# The scaled cumulant generating function as the dominant eigenvalue of the tilted generator

For a time-homogeneous Markov process $X_t$ and an observable $A_t$ accumulated along its path, the scaled cumulant generating function (SCGF) is

$$\lambda(s)=\lim_{t\to\infty}\frac1t\ln \mathbb E\left[e^{sA_t}\right],\qquad s\in\mathbb R. \tag{1}$$

For irreducible jump processes on a finite state space and for non-degenerate diffusions on a torus, with the observables specified in Section 1, we show that this limit exists and equals the eigenvalue of largest real part of a linear operator $L_s$, the tilted generator. Expanding that eigenvalue in $s$ gives the mean and the noise of $A_t$. The last two sections apply the result to the phase of an overdamped Josephson junction.

## 1. Premises and conventions

Generators act on functions of the starting state (the backward convention). $\mathbb E_x$ is the expectation for paths that start at $x$, and $\mathbb E$ includes an average over an arbitrary initial distribution. The constant function with value one is $\mathbf 1$, and the identity operator is $\mathrm{Id}$. The bracket $\langle\mu,\psi\rangle$ is the sum or integral of $\mu\psi$ over all states, and adjoints refer to this bracket. We treat two classes of process.

**(J) Jump processes.** The state space is finite. For $x\ne y$, $W_{xy}\ge0$ is the rate of jumps **from $x$ to $y$**, and $W_{xx}=-\sum_{y\neq x}W_{xy}$. The process is irreducible: every state can be reached from every other. The observable is

$$A_t=\int_0^t f_{X_{t'}}\,dt'+\sum_{\text{jumps }x\to y}g_{xy}, \tag{2}$$

where the sum runs over the jumps up to time $t$, $f$ and $g$ are real, and $g_{xx}=0$.

**(D) Diffusions.** The state space is a $d$-dimensional torus. The probability density obeys

$$\partial_t p=-\nabla\cdot J,\qquad J=Fp-D\nabla p, \tag{3}$$

with a smooth periodic vector field $F$ and a smooth, periodic, symmetric, positive definite matrix $D$. The corresponding Itô equation is

$$dX=(F+\nabla\cdot D)\,dt+\sqrt2\,\sigma\,dB, \tag{4}$$

where $\sigma\sigma^{\mathsf T}=D$, $B$ is a standard Wiener process and $(\nabla\cdot D)_i=\partial_jD_{ij}$, with repeated Cartesian indices summed. Thus $F$ is the drift that appears in the current (3), and it differs from the Itô drift by $\nabla\cdot D$. The observable is

$$A_t=\int_0^t f(X_{t'})\,dt'+\int_0^t g(X_{t'})\circ dX_{t'}, \tag{5}$$

where the scalar $f$ and the vector field $g$ are real, smooth and periodic, and $\circ$ denotes the Stratonovich integral.

## 2. The weighted evolution operator

For a function $\psi$ of the state, define

$$(P_t\psi)(x)=\mathbb E_x\left[e^{sA_t}\,\psi(X_t)\right]. \tag{6}$$

The generating function in (1) is $P_t\mathbf 1$, averaged over the initial state. The operator $P_t$ has two properties that we need.

First, it preserves order. The weight $e^{sA_t}$ is positive, so $\psi_1\le\psi_2$ implies $P_t\psi_1\le P_t\psi_2$.

Second, it forms a semigroup. The observable $A_{t+h}$ is the sum of $A_t$ and the increment collected between $t$ and $t+h$. By the Markov property and time homogeneity, the expectation of $e^{s(A_{t+h}-A_t)}\psi(X_{t+h})$, given the path up to $t$, is $(P_h\psi)(X_t)$. Hence

$$P_{t+h}=P_tP_h,\qquad P_0=\mathrm{Id}.$$

The tilted generator is the generator of this semigroup, $P_t=e^{tL_s}$. We now compute it for each class.

## 3. The tilted generator of a jump process

The number of jumps up to time $t$ is stochastically bounded by a Poisson variable with mean $t\max_x|W_{xx}|$. Each jump changes $A_t$ by a bounded amount, so $\mathbb E_x[e^{sA_t}]$ is finite for every real $s$.

Start at $x$ and sort the paths of a short interval $h$ by their number of jumps.

- No jump occurs with probability $1+hW_{xx}+O(h^2)$. The weight is $e^{sf_xh}=1+hsf_x+O(h^2)$, and the final state is $x$.
- A single jump, to $y\neq x$, occurs with probability $hW_{xy}+O(h^2)$. The weight is $e^{sg_{xy}}[1+O(h)]$, and the final state is $y$.
- Two or more jumps contribute $O(h^2)$, because the Poisson bound falls factorially with the number of jumps while the weight grows at most exponentially.

Adding the three contributions gives

$$(P_h\psi)_x=\psi_x+h\Big[(W_{xx}+sf_x)\psi_x+\sum_{y\ne x}W_{xy}e^{sg_{xy}}\psi_y\Big]+O(h^2).$$

The square bracket is $(L_s\psi)_x$. Since $g_{xx}=0$, the diagonal and off-diagonal terms combine into

$$\boxed{(L_s)_{xy}=W_{xy}\,e^{sg_{xy}}+sf_x\,\delta_{xy}.} \tag{7}$$

The escape rates on the diagonal keep their untilted values. In the opposite index convention, where the columns of $W$ sum to zero, $W$, $g$ and $L_s$ are all transposed, and the eigenvalues are the same.

## 4. The tilted generator of a diffusion

We first put $A_t$ in Itô form. A Stratonovich integral equals the Itô integral plus half the quadratic covariation of integrand and integrator. Equation (4) gives $dX_i\,dX_j=2D_{ij}\,dt$, so

$$g\circ dX=g\cdot dX+\tfrac12\,\partial_jg_i\,dX_j\,dX_i=g\cdot dX+D_{ij}\,\partial_jg_i\,dt.$$

Insert (4) for $dX$ and use $g_i\,\partial_jD_{ij}+D_{ij}\,\partial_jg_i=\nabla\cdot(Dg)$. The result is

$$dA=\left[f+F\cdot g+\nabla\cdot(Dg)\right]dt+\sqrt2\,g\cdot\sigma\,dB. \tag{8}$$

All coefficients in (8) are bounded on the torus, so $A_t$ again has finite exponential moments of every order. The same noise drives (4) and (8), which gives

$$dX_i\,dA=2(Dg)_i\,dt,\qquad dA\,dA=2\,g\cdot Dg\,dt.$$

Itô's formula for the product $e^{sA}\psi(X)$, with smooth $\psi$, reads

$$d\left(e^{sA}\psi\right)=e^{sA}\Big[\partial_i\psi\,dX_i+\tfrac12\partial_i\partial_j\psi\,dX_i\,dX_j+s\psi\,dA+s\,\partial_i\psi\,dX_i\,dA+\tfrac12s^2\psi\,dA\,dA\Big].$$

The terms proportional to $dB$ have square-integrable coefficients and therefore zero mean. The terms proportional to $dt$ give $\frac{d}{dt}P_t\psi=P_tL_s\psi$, with

$$\begin{aligned}L_s\psi={}&F\cdot\nabla\psi+\nabla\cdot(D\nabla\psi)\\&+s\left[f+F\cdot g+\nabla\cdot(Dg)\right]\psi+2s\,g\cdot D\nabla\psi+s^2(g\cdot Dg)\,\psi.\end{aligned} \tag{9}$$

Here the Itô drift $\nabla\cdot D$ has combined with $D_{ij}\partial_i\partial_j\psi$ into $\nabla\cdot(D\nabla\psi)$. For symmetric $D$, the product rule gives

$$(\nabla+sg)\cdot D(\nabla+sg)\psi=\nabla\cdot(D\nabla\psi)+s\psi\,\nabla\cdot(Dg)+2s\,g\cdot D\nabla\psi+s^2(g\cdot Dg)\,\psi,$$

which accounts for every term of (9) that contains $D$. Therefore

$$\boxed{L_s=F\cdot(\nabla+sg)+(\nabla+sg)\cdot D\,(\nabla+sg)+sf,} \tag{10}$$

where each $\nabla$ acts on everything to its right. The tilt replaces $\nabla$ by $\nabla+sg$ and adds $sf$. At $s=0$, the adjoint of (10) is the Fokker–Planck operator of (3).

## 5. The dominant eigenvalue is the SCGF

**A positive eigenfunction exists.** In class (J), choose a constant $c$ large enough that $L_s+c\,\mathrm{Id}$ has no negative entry. Its off-diagonal entries vanish in the same places as those of $W$, so it is irreducible. By the Perron–Frobenius theorem, its spectral radius is a simple eigenvalue, which we write as $\Lambda+c$, with strictly positive right and left eigenvectors. Any other eigenvalue $\mu$ of $L_s$ satisfies $|\mu+c|\le\Lambda+c$ and $\mu\ne\Lambda$, and hence $\operatorname{Re}\mu<\Lambda$.

In class (D), $L_s$ is a uniformly elliptic operator with smooth real coefficients on a compact connected space without boundary. Its resolvent is compact, and the Krein–Rutman theorem gives the same conclusion: there is a real, simple, isolated eigenvalue $\Lambda$ of largest real part, with strictly positive right and left eigenfunctions. In both classes, then,

$$L_sr_s=\Lambda(s)\,r_s,\qquad 0<r_{\min}\le r_s(x)\le r_{\max}<\infty.$$

The bounds follow from the finiteness or compactness of the state space.

**It controls the growth of the generating function.** The constant function lies between two multiples of $r_s$:

$$\frac{r_s}{r_{\max}}\le\mathbf 1\le\frac{r_s}{r_{\min}}.$$

Apply $P_t$, which preserves order, and use $P_tr_s=e^{\Lambda t}r_s$:

$$e^{\Lambda t}\,\frac{r_s(x)}{r_{\max}}\le\mathbb E_x\left[e^{sA_t}\right]\le e^{\Lambda t}\,\frac{r_s(x)}{r_{\min}}.$$

Bound $r_s(x)$ by $r_{\min}$ on the left and by $r_{\max}$ on the right, average over the initial state and take logarithms. This gives

$$\left|\frac1t\ln\mathbb E\left[e^{sA_t}\right]-\Lambda(s)\right|\le\frac1t\ln\frac{r_{\max}}{r_{\min}}. \tag{11}$$

The right side tends to zero, so for every initial distribution

$$\boxed{\lambda(s)=\Lambda(s).} \tag{12}$$

The argument rests on the positivity of $r_s$. It therefore also shows that any strictly positive eigenfunction of $L_s$ has the eigenvalue $\lambda(s)$.

**The SCGF is analytic.** The matrix (7) is analytic in $s$. The operator (10) is a polynomial in $s$ whose second-order part does not depend on $s$. By analytic perturbation theory for a simple isolated eigenvalue, $\lambda(s)$ and a suitably normalised $r_s$ are analytic near every real $s$. Since $\lambda$ is finite and differentiable on the whole real line, the Gärtner–Ellis theorem applies: $A_t/t$ obeys a large deviation principle with the rate function

$$\Phi(\alpha)=\sup_s\left[s\alpha-\lambda(s)\right]. \tag{13}$$

## 6. Mean and noise from the pseudo-inverse

### The pseudo-inverse

At $s=0$ we have $L_0\mathbf 1=0$, so $\lambda(0)=0$ and $r_0=\mathbf 1$. In class (J), $L_0$ is $W$ itself. The left eigenfunction is the stationary distribution $\rho$, with $L_0^\dagger\rho=0$ and $\langle\rho,\mathbf 1\rangle=1$. Define the projector

$$\Pi\psi=\langle\rho,\psi\rangle\,\mathbf 1,\qquad L_0\Pi=\Pi L_0=0.$$

Because the zero eigenvalue is simple and isolated, $L_0$ is invertible on the functions of zero stationary mean. The pseudo-inverse $L_0^{\#}$ (the group or Drazin inverse) is defined as this inverse on such functions and as zero on constants. The operator $L_0-\Pi$ acts as $L_0$ on the former and as $-\mathrm{Id}$ on the latter, so

$$L_0^{\#}=(L_0-\Pi)^{-1}+\Pi,\qquad L_0L_0^{\#}=L_0^{\#}L_0=\mathrm{Id}-\Pi. \tag{14}$$

### Expansion of the eigenvalue

Write

$$L_s=L_0+sL^{(1)}+\tfrac12s^2L^{(2)}+\dots,$$

$$r_s=\mathbf 1+s\,r^{(1)}+\tfrac12s^2r^{(2)}+\dots,\qquad\lambda=c_1s+\tfrac12c_2s^2+\dots$$

We normalise by $\langle\rho,r_s\rangle=1$, so that $r^{(1)}$ and $r^{(2)}$ have zero stationary mean. The first and second orders of $L_sr_s=\lambda r_s$ are

$$L_0r^{(1)}+L^{(1)}\mathbf 1=c_1\mathbf 1, \tag{15}$$

$$L_0r^{(2)}+2L^{(1)}r^{(1)}+L^{(2)}\mathbf 1=2c_1r^{(1)}+c_2\mathbf 1. \tag{16}$$

Taking the bracket of (15) with $\rho$ removes the $L_0$ term and gives $c_1$. Applying $L_0^{\#}$ to (15) gives $r^{(1)}=-L_0^{\#}L^{(1)}\mathbf 1$. Taking the bracket of (16) with $\rho$ removes both the $L_0$ term and the $c_1$ term, and leaves $c_2=\langle\rho,L^{(2)}\mathbf 1\rangle+2\langle\rho,L^{(1)}r^{(1)}\rangle$. Thus

$$\boxed{\begin{aligned}c_1&=\langle\rho,L^{(1)}\mathbf 1\rangle,\\c_2&=\langle\rho,L^{(2)}\mathbf 1\rangle-2\,\langle\rho,L^{(1)}L_0^{\#}L^{(1)}\mathbf 1\rangle.\end{aligned}} \tag{17}$$

For jump processes, differentiating (7) gives

$$L^{(1)}_{xy}=W_{xy}g_{xy}+f_x\delta_{xy},\qquad L^{(2)}_{xy}=W_{xy}g_{xy}^2.$$

For diffusions, (9) gives

$$L^{(1)}=f+F\cdot g+\nabla\cdot(Dg)+2\,g\cdot D\nabla,\qquad L^{(2)}=2\,g\cdot Dg,$$

where $\nabla\cdot(Dg)$ acts by multiplication. An integration by parts, which has no boundary term on the torus, then expresses the mean through the stationary current $J_\rho=F\rho-D\nabla\rho$:

$$c_1=\int\left(f\rho+g\cdot J_\rho\right)dx. \tag{18}$$

### The coefficients are the growth rates of mean and variance

Identifying $c_1$ and $c_2$ with cumulants exchanges an $s$-derivative with the limit in (1), and this step needs a proof. The relation $P_tr_s=e^{\lambda t}r_s$ implies, at every finite $t$,

$$\mathbb E\left[\exp\left(sA_t-\lambda t+\ln r_s(X_t)-\ln r_s(X_0)\right)\right]=1.$$

The exponent is $sY+\tfrac12s^2(Z-c_2t)+O(s^3)$, where

$$Y=A_t-c_1t+r^{(1)}(X_t)-r^{(1)}(X_0)$$

and $Z$ is the change of the bounded function $r^{(2)}-(r^{(1)})^2$ between $X_0$ and $X_t$. The finite exponential moments allow differentiation under the expectation. The first order in $s$ gives $\mathbb E[Y]=0$, and the second gives $\mathbb E[Y^2]=c_2t-\mathbb E[Z]$. Now $A_t-c_1t$ differs from $Y$ by a bounded quantity, whose covariance with $Y$ is $O(\sqrt t)$ by the Cauchy–Schwarz inequality. Hence

$$\lim_{t\to\infty}\frac{\mathbb E[A_t]}{t}=c_1,\qquad\lim_{t\to\infty}\frac{\operatorname{Var}A_t}{t}=c_2. \tag{19}$$

## 7. The overdamped Josephson junction

### Model

We model a Nb junction as a Josephson element with supercurrent $I_c\sin\varphi$ in parallel with an ohmic resistance $R$. The capacitance is set to zero, the bias current $I$ is constant, and the resistor supplies classical Gaussian white noise at temperature $T$. Current conservation and the Josephson voltage relation give

$$I+I_n(t)=I_c\sin\varphi+\frac VR,\qquad V=\frac{\hbar}{2e}\frac{d\varphi}{dt},$$

with $\mathbb E[I_n(t)I_n(t')]=(2k_BT/R)\,\delta(t-t')$ and $e$ the elementary charge. Define

$$\omega_c=\frac{2eI_cR}{\hbar},\qquad\tau=\omega_ct,\qquad b=\frac I{I_c},\qquad\theta=\frac{2ek_BT}{\hbar I_c}.$$

In the time $\tau$, the noise $I_n/I_c$ has the strength $2k_BT\omega_c/(RI_c^2)=2\theta$, so

$$d\varphi=(b-\sin\varphi)\,d\tau+\sqrt{2\theta}\,dB.$$

This is motion in the tilted washboard $U=-b\varphi-\cos\varphi$. The force $F=-U'=b-\sin\varphi$ is periodic, so $\varphi$ modulo $2\pi$ is a diffusion of class (D) with $D=\theta$. The choice $f=0$, $g=1$ makes $A_\tau$ the total phase advance, including all windings. With $\partial=d/d\varphi$, equation (10) becomes

$$L_s=(b-\sin\varphi)(\partial+s)+\theta(\partial+s)^2, \tag{20}$$

so that $L^{(1)}=F+2\theta\,\partial$ and $L^{(2)}=2\theta$. From here on, $\lambda$, $c_1$ and $c_2$ are rates per unit of $\tau$.

The time integral of the voltage is $(\hbar/2e)A_\tau$. We define the one-sided zero-frequency voltage noise as $S_V=2\lim_{t\to\infty}t^{-1}\operatorname{Var}\int_0^tV\,dt'$. Then (19) gives

$$\bar V=I_cR\,c_1,\qquad S_V=2\left(\frac{\hbar}{2e}\right)^2\omega_c\,c_2=4k_BTR\;\frac{c_2}{2\theta}. \tag{21}$$

### Three analytic checks

**The mean.** Put $a=b/\theta$. The periodic function

$$\rho(\varphi)=C\int_0^{2\pi}e^{[U(\varphi+y)-U(\varphi)]/\theta}\,dy$$

carries the constant current $J_\rho=F\rho-\theta\rho'=C\theta(1-e^{-2\pi a})$, so it is the stationary density. To fix $C$, use $U(\varphi+y)-U(\varphi)=-by+2\sin(y/2)\sin(\varphi+y/2)$. The integral over $\varphi$ then yields the modified Bessel function $\mathcal I_0$. Equation (18) gives $c_1=2\pi J_\rho$, that is,

$$c_1=\frac{\theta\,(1-e^{-2\pi a})}{\int_0^{2\pi}e^{-ay}\,\mathcal I_0\!\left(\frac2\theta\sin\frac y2\right)dy}. \tag{22}$$

**The noise at zero bias.** For $b=0$ the stationary density is $\rho=e^{\cos\varphi/\theta}/[2\pi\mathcal I_0(1/\theta)]$, and $c_1=0$. With $u=1+\partial r^{(1)}$, equation (15) reads $\theta u'+Fu=0$. Since $r^{(1)}$ is periodic, $u$ averages to one over a period, so $u=e^{-\cos\varphi/\theta}/\mathcal I_0(1/\theta)$. Using $F\rho=\theta\rho'$ and integrating by parts, we find $\langle\rho,L^{(1)}r^{(1)}\rangle=\theta\langle\rho,\partial r^{(1)}\rangle$. Therefore

$$c_2\big|_{b=0}=2\theta\,\langle\rho,u\rangle=\frac{2\theta}{\mathcal I_0(1/\theta)^2}. \tag{23}$$

**The fluctuation symmetry.** The adjoint of (20) is $L_s^\dagger=(\partial-s)[\theta(\partial-s)-F]$. For $w=e^{\cos\varphi/\theta}$, conjugation replaces $\partial$ by $w^{-1}\partial\,w=\partial-\theta^{-1}\sin\varphi$, and so

$$w^{-1}L_s^\dagger\,w=\left[\theta(\partial-s-a)+F\right](\partial-s-a)=L_{-a-s}.$$

The positive left eigenfunction of $L_s$, divided by $w$, is thus a positive right eigenfunction of $L_{-a-s}$ with the same eigenvalue. By Section 5,

$$\lambda(s)=\lambda(-a-s). \tag{24}$$

## 8. Numerical illustration

Take a model junction with the assumed parameters $I_c$ = 500 nA and $R$ = 20 Ω, operated at $T$ = 4.2 K with the bias $I$ = 400 nA. All results below belong to this model. The reduced parameters are $b$ = 0.800, $\theta$ = 0.352 and $a$ = 2.27, and $\omega_c$ = 3.04 × 10¹⁰ s⁻¹.

To turn (20) into a matrix, use the real basis $e_n=\cos n\varphi+\sin n\varphi$, which is orthonormal with respect to $d\varphi/2\pi$ and has $e_0=\mathbf 1$. In this basis

$$\partial e_n=n\,e_{-n},\qquad\sin\varphi\;e_n=\tfrac12\left(e_{1-n}-e_{-1-n}\right).$$

Differentiation and multiplication by $\sin\varphi$ therefore have the matrices $K_{mn}=n\,\delta_{m,-n}$ and $S_{mn}=\tfrac12(\delta_{m,1-n}-\delta_{m,-1-n})$, and

$$L_s=(b\,\mathrm{Id}-S)(K+s\,\mathrm{Id})+\theta\,(K+s\,\mathrm{Id})^2.$$

We keep $|n|\le8$, which gives $17\times17$ matrices. Let $E$ be the matrix with the single nonzero entry $E_{00}=1$. The relations $\Pi L_0=0$ and $\Pi E=E$ give $\Pi=-E\,(L_0-E)^{-1}$, and (14) then supplies the pseudo-inverse.

Equation (17) yields $c_1$ = 0.33633 and $c_2$ = 1.1796. The integral (22) gives $c_1$ = 0.33633, and a central second difference of the dominant eigenvalue at $s=0$ gives $c_2$ = 1.1796. At zero bias the matrix calculation gives $c_2$ = 0.03840, and (23) gives 0.03840.

By (21), the mean voltage is $\bar V$ = 3.36 µV. The voltage noise is $S_V$ = 7.76 × 10⁻²¹ V²/Hz, which is 1.67 times the Johnson noise $4k_BTR$ of the resistor alone.

At finite $s$, the dominant eigenvalue takes the following values. The last column is the expansion to second order.

| $s$ | $\lambda(s)$ | $c_1s+\tfrac12c_2s^2$ |
|---|---|---|
| $1/2$ | 0.3231 | 0.3156 |
| $-1/2$ | −0.06779 | −0.02071 |
| $-a/2$ | −0.07198 | 0.3782 |
| $-a+1/2$ | −0.06779 | 1.253 |
| $-a-1/2$ | 0.3231 | 3.595 |

The first and fifth eigenvalues agree, as do the second and fourth, in accordance with (24). If $\lambda$ were quadratic, the condition $\lambda(-a)=\lambda(0)=0$ would force $ac_2/(2c_1)=1$. The computed ratio is 3.98, so the large deviations of the phase advance are not Gaussian.

A broad, flat bottom, symmetric about $s=-a/2$, sets the dominant eigenvalue $\lambda(s)$ apart from a parabola, as the plot for $b$ = 0.800 and $\theta$ = 0.352 shows. The second-order expansion $c_1s+\tfrac12c_2s^2$ (dots) follows the curve near $s=0$ but turns upward too early at negative $s$, whereas $\lambda$ stays below zero all the way to $s=-a$.

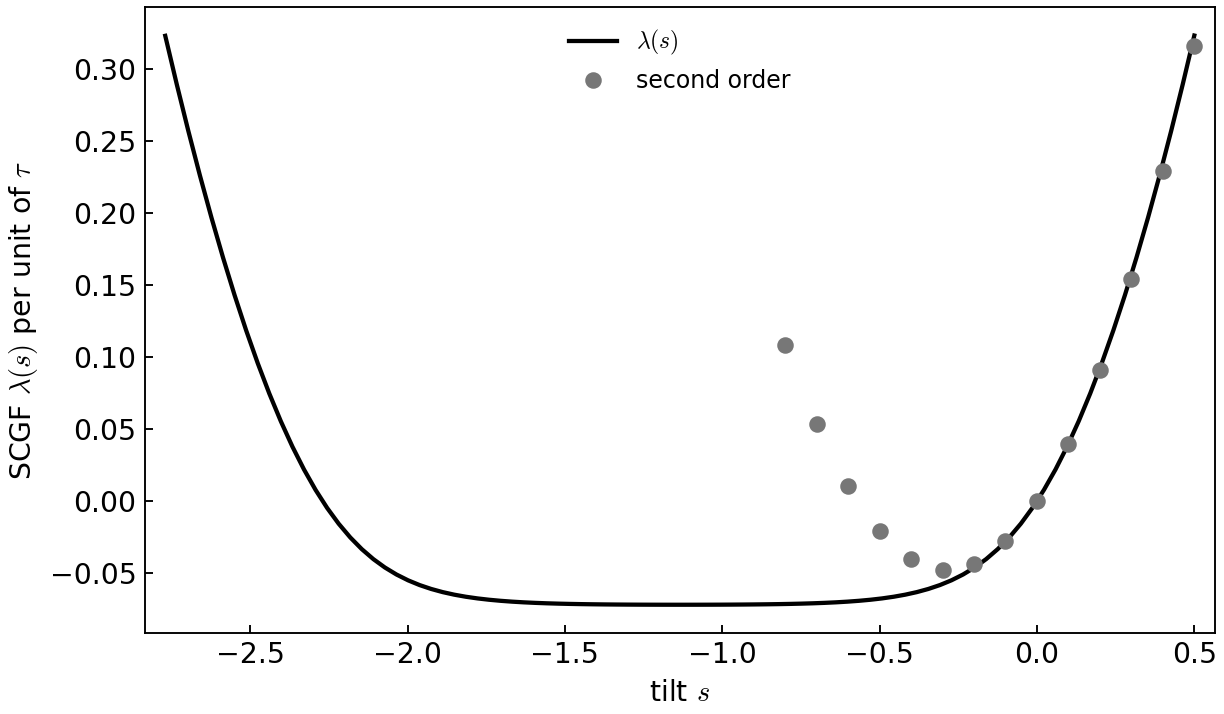

As a limit of convex functions, $\lambda$ is convex, and by (24) its minimum lies at $s=-a/2$. Equation (13) then gives $\Phi(0)=-\lambda(-a/2)$ = 0.0720. Since $\lambda(s)=c_1s+O(s^2)$, equation (13) also gives $\Phi(\alpha)>0$ for every $\alpha\ne c_1$. For a closed window around zero that excludes $\bar V$, the probability that the time-averaged voltage of the biased junction lies in the window therefore decays exponentially with the averaging time $t$. As the window shrinks, the decay rate tends to $\omega_c\Phi(0)$ = 2.19 × 10⁹ s⁻¹.